Dear colleague,

The etch rate of a silicon wafer cut slightly off a slow plane follows from two speeds: the rate $R_t$ at which terraces sink and the speed $v_s$ at which step edges retreat sideways. For a tilt $\theta$ away from the slow plane, the rate along the surface normal is
\begin{equation}
R(\theta)=R_t\cos\theta+v_s\sin|\theta| ,
\label{eq:law}
\end{equation}
when the steps on the two sides are equivalent. The absolute value makes the rate a cusped minimum at $\theta=0$, with slope $+v_s$ on one side and $-v_s$ on the other. Below I derive this law, allowing first for different steps on the two sides, and then apply it to chlorine atoms on a model of your heavily n-doped wafer.

Let $z$ point out of the crystal along the normal of the slow plane, and let $x$ lie in that plane, perpendicular to the mean direction of the step edges. The tilt $\theta$ is positive when the surface falls toward $+x$ and negative when it falls toward $-x$. Angles in derivatives are in radians, $|\theta|<\pi/2$, and etch rates are positive when the surface moves into the crystal. The premises are these.
\begin{enumerate}
\item The miscut produces straight, equally spaced steps of one height $h$, all descending in the same direction. The terraces between them are parallel to the slow plane.
\item Removal of atoms from the terraces lowers each terrace at the mean rate $R_t>0$. Terrace height here means the height averaged over the small pits that this removal leaves. The rate is the same for all terraces and all tilts considered.
\item Removal of atoms at the edges makes each step retreat into its upper terrace. The speed, measured parallel to the slow plane, is $v_a>0$ for $\theta>0$ and $v_b>0$ for $\theta<0$. Neither speed depends on the step spacing or on time.
\item The supply of chlorine atoms, the temperature and the doping are uniform and constant, and they are the same for all the tilts compared.
\end{enumerate}

Take $\theta>0$ first, and call the terrace width $L$. One descent by $h$ occurs in each length $L$, so
\begin{equation}
\tan\theta=\frac{h}{L} .
\label{eq:spacing}
\end{equation}
Put one edge at $x=0$ at time $\tau=0$. With $\lfloor u\rfloor$ the largest integer not exceeding $u$, the staircase at time $\tau$ is
\begin{equation}
z(x,\tau)=-R_t\tau-h\left\lfloor\frac{x+v_a\tau}{L}\right\rfloor .
\label{eq:stairs}
\end{equation}
To see that this expresses the premises, look for the places where the integer changes. They are
\begin{equation}
x_n(\tau)=nL-v_a\tau ,
\end{equation}
with $n$ an integer. Crossing such a place toward $+x$ lowers the surface by $h$, so the upper terrace lies on the side of smaller $x$. The edges move toward smaller $x$ at speed $v_a$, which is into the upper terrace, as etching requires. The first term of (\ref{eq:stairs}) lowers all terraces together, and the step height therefore stays equal to $h$.

Now separate the mean surface from its sawtooth. Define the fractional part
\begin{equation}
\phi(u)=u-\lfloor u\rfloor ,\qquad 0\le\phi(u)<1 .
\end{equation}
Substituting $\lfloor u\rfloor=u-\phi(u)$ in (\ref{eq:stairs}) and using (\ref{eq:spacing}) gives
\begin{equation}
z(x,\tau)=-x\tan\theta-\left(R_t+v_a\tan\theta\right)\tau
+h\,\phi\!\left(\frac{x+v_a\tau}{L}\right) .
\label{eq:split}
\end{equation}
The function $\phi$ has period 1, and its mean over a period is
\begin{equation}
\int_0^1 u\,du=\frac12 .
\end{equation}
Average (\ref{eq:split}) over a window of width $L$ centred on $x$. The linear term keeps its value at the centre, and the sawtooth contributes $h/2$ at every time. The mean surface is thus the plane
\begin{equation}
Z(x,\tau)=\frac h2-x\tan\theta-V\tau ,\qquad
V=R_t+v_a\tan\theta .
\label{eq:plane}
\end{equation}
The speed $V$ is the rate of descent at fixed $x$. Its second part has a direct reading: $v_a/L$ edges pass a fixed point per unit time, and each lowers the surface there by $h$.

The etch rate $R$ is the speed of the mean plane along its own normal, whereas $V$ is its speed along $z$. In the $(x,z)$ plane, the outward unit normal is $(\sin\theta,\cos\theta)$. Multiplying (\ref{eq:plane}) by $\cos\theta$ and rearranging gives
\begin{equation}
x\sin\theta+Z\cos\theta=\frac h2\cos\theta-V\tau\cos\theta .
\end{equation}
The left side is the position of the plane along its normal. It decreases at the rate $V\cos\theta$, and hence
\begin{equation}
R(\theta)=V\cos\theta=R_t\cos\theta+v_a\sin\theta ,\qquad \theta>0 .
\label{eq:right}
\end{equation}

A volume balance gives the same result. A length $s$ measured along the inclined surface projects onto terraces of total width $s\cos\theta$, while its steps have total height $s\sin\theta$. Per unit length of edge and unit time, the sinking terraces remove the volume $R_t s\cos\theta$, and the retreating edges remove $v_a s\sin\theta$. Division by $s$ returns (\ref{eq:right}).

For $\theta<0$, reverse the direction of $x$. The surface then falls toward the new positive direction with tilt $|\theta|$, and its steps move at speed $v_b$. The same steps of the argument give
\begin{equation}
R(\theta)=R_t\cos\theta+v_b\sin|\theta|
=R_t\cos\theta-v_b\sin\theta ,\qquad \theta<0 .
\label{eq:left}
\end{equation}
At $\theta=0$ the miscut supplies no steps, and premise 2 gives $R(0)=R_t$. Both branches tend to this value, so the rate is continuous.

Its slope is not. Differentiating (\ref{eq:right}) and (\ref{eq:left}) gives
\begin{equation}
\frac{dR}{d\theta}=-R_t\sin\theta+v_a\cos\theta\quad(\theta>0),\qquad
\frac{dR}{d\theta}=-R_t\sin\theta-v_b\cos\theta\quad(\theta<0) .
\end{equation}
As $\theta$ tends to zero from either side, the terrace term vanishes, and
\begin{equation}
R'(0^+)=+v_a ,\qquad R'(0^-)=-v_b .
\label{eq:slopes}
\end{equation}
The slope jumps by $v_a+v_b$, which is positive. This is the cusp, and each of its sides measures the lateral speed of the steps found on that side.

The slopes already show a local minimum. Its angular extent follows from the half-angle formulas, which turn the excess over the terrace rate into
\begin{equation}
R(\theta)-R_t=2\sin\frac\theta2
\left(v_a\cos\frac\theta2-R_t\sin\frac\theta2\right),\qquad \theta>0 .
\end{equation}
The first factor is positive. The tilted surface therefore etches faster than the slow plane precisely when
\begin{equation}
\tan\frac\theta2<\frac{v_a}{R_t} .
\label{eq:range}
\end{equation}
For negative tilts, replace $\theta$ by $|\theta|$ and $v_a$ by $v_b$. If the step speed exceeds $R_t$, condition (\ref{eq:range}) holds at every tilt below a right angle at which the premises hold, because $\tan(\theta/2)<1$ there.

When are the two speeds equal? For silicon (111), the answer depends on the direction of the miscut. Let the miscut be toward $[1\bar10]$, so that the surface normal in cubic coordinates is
\begin{equation}
\mathbf n(\theta)=\frac{\cos\theta}{\sqrt3}\,(1,1,1)
+\frac{\sin\theta}{\sqrt2}\,(1,-1,0) .
\end{equation}
Exchanging the first two cubic coordinates is a mirror operation of the diamond structure. It leaves $(1,1,1)$ unchanged and reverses $(1,-1,0)$, so it carries $\mathbf n(\theta)$ into $\mathbf n(-\theta)$. If the supply of chlorine atoms has the same mirror symmetry, then $R(-\theta)=R(\theta)$. Comparison of (\ref{eq:right}) with (\ref{eq:left}) gives $v_a=v_b=v_s$, and the law (\ref{eq:law}) follows.

For a miscut toward $[11\bar2]$, symmetry gives no such equality. The point operations of the diamond structure permute the cubic coordinates and may change their signs. Those that leave $(1,1,1)$ unchanged are permutations without sign changes, and no permutation turns $(1,1,-2)$ into $(-1,-1,2)$. The two opposite tilts then need separate speeds $v_a$ and $v_b$, and the slopes are those of (\ref{eq:slopes}).

You can test the premises without knowing either speed. Etch three wafers under the same conditions, with tilts $0$, $\theta$ and $2\theta$ toward the same side. Since $\cos2\theta+1=2\cos^2\theta$ and $\sin2\theta=2\sin\theta\cos\theta$, the law requires
\begin{equation}
R(2\theta)+R(0)=2\cos\theta\,R(\theta) .
\label{eq:three}
\end{equation}
If your rates violate this relation by more than their errors, at least one premise fails. Rewriting (\ref{eq:three}) as
\begin{equation}
R(2\theta)-R(0)=2\left[R(\theta)-R(0)\right]-2(1-\cos\theta)R(\theta)
\end{equation}
shows how the cusp appears in the data. The last term is of second order in $\theta$, so at small tilt the excess rate doubles when the tilt doubles. At a smooth minimum with nonzero curvature, it would quadruple to leading order.

For the illustration, take chlorine atoms on a model n$^+$ silicon wafer miscut by $1^\circ$ from (111) toward $[1\bar10]$. I assume a terrace rate $R_t=0.1$ nm/s, a step speed $v_s=8$ nm/s and a step height $h=0.3$ nm. The results belong to this model; they are not measured rates of silicon. Equation (\ref{eq:spacing}) gives a terrace width of 17.2 nm, and an edge passes a fixed point every 2.15 s. The etch rate is
\begin{equation}
R(1^\circ)=\left(0.100+0.140\right)\ \mathrm{nm/s}
=0.240\ \mathrm{nm/s} ,
\end{equation}
where the first term comes from the terraces and the second, larger one from the steps. The miscut wafer etches 2.40 times as fast as the wafer without miscut, and in 600 s it loses 144 nm along its normal. The opposite miscut gives the same rate by the mirror symmetry. At twice the miscut, (\ref{eq:three}) predicts 0.379 nm/s, and the excess over the terrace rate grows by a factor of 1.999.

The full rate rises almost linearly on both sides of the marked slow plane, where the two branches meet in the cusp, while the terrace term alone stays nearly flat. Both are plotted against the tilt along $[1\bar10]$, with $R_t=0.1$ nm/s and $v_s=8$ nm/s held fixed. The gap between the curves is the contribution of the steps.

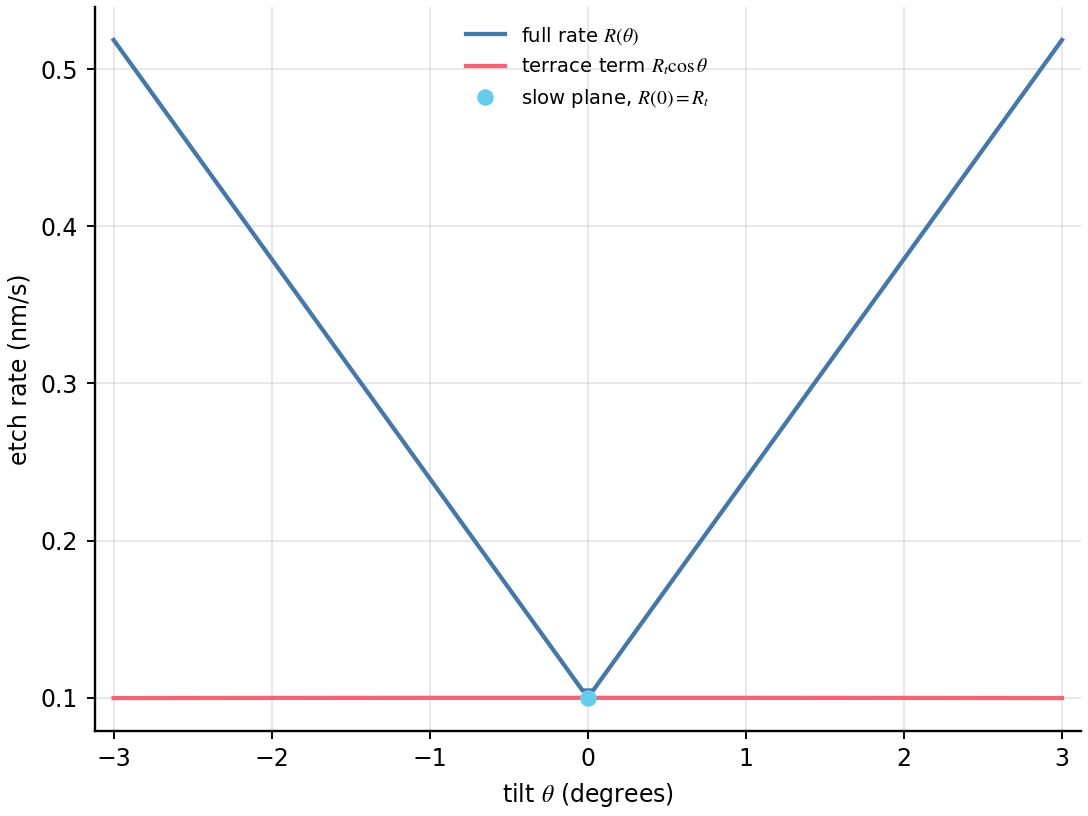

